# How much broadening the peak separation can stand

Dear Nomvula,

For the proton–proton distance in gypsum powder, here is the decision: take it straight from the two NMR maxima only if the Gaussian broadening is below about 2.5 kHz (standard deviation, $\sigma/2\pi$). That assumes you can accept a distance 3% too long. Many people expect symmetric broadening to lower and widen the peaks but leave them in place. For this doublet, it moves them together from the start.

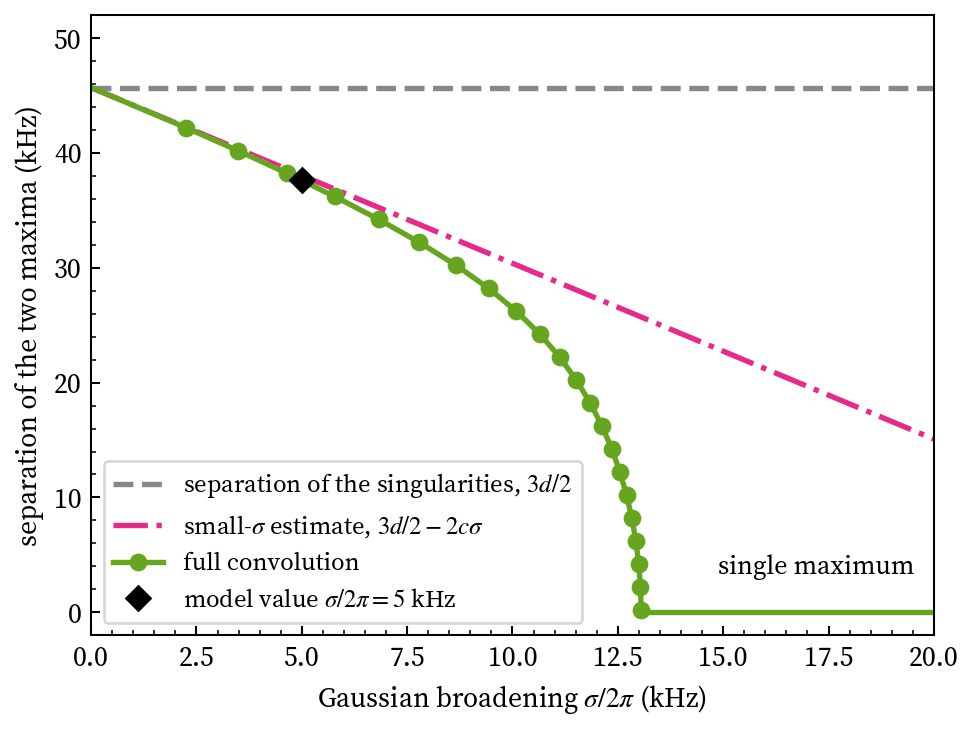

The grey line is the separation you want, $3d/2$, where $d$ is the dipolar coupling, proportional to $1/r^3$. The green curve is the separation you would measure. It was calculated for an isolated proton pair with $r = 1.58$ Å, with the neighbouring spins represented only by the Gaussian.

My limit comes from the gap between grey and green. Where it reaches 4 kHz, you would read about 41.7 kHz instead of 45.7 kHz. The cube root softens the damage:

$$\left(\frac{45.7}{41.7}\right)^{1/3} \approx 1.03,$$

or about 0.05 Å too long.

The peaks move because each ideal horn is lopsided. Its intensity falls off gradually towards the centre of the spectrum but drops abruptly on the outer side. A symmetric Gaussian therefore gathers more intensity from the inside, and the maximum shifts that way. A symmetric, isolated line would indeed have stayed put.

If you know $\sigma$ independently, you can do much better. Add $1.53\,\sigma/2\pi$ to the measured separation before converting it to a distance. This undoes the slope of the magenta line, so your remaining error is the gap between magenta and green. Follow those two curves to the right until they, too, are 4 kHz apart: the broadening there is your limit for the corrected reading, at the same 3%.

Beyond that limit, fit the whole line shape. The green curve turns ever more steeply downwards while the magenta line keeps its slope, so even with $\sigma$ known exactly, the correction soon falls far short. Where the green curve reaches zero, there is no separation left to correct, although the magenta line still promises more than 25 kHz.

For a proton pair with a different $r$, scale both axes in proportion to $d$; the 2.5 kHz limit scales with them.

Best wishes,

Mateo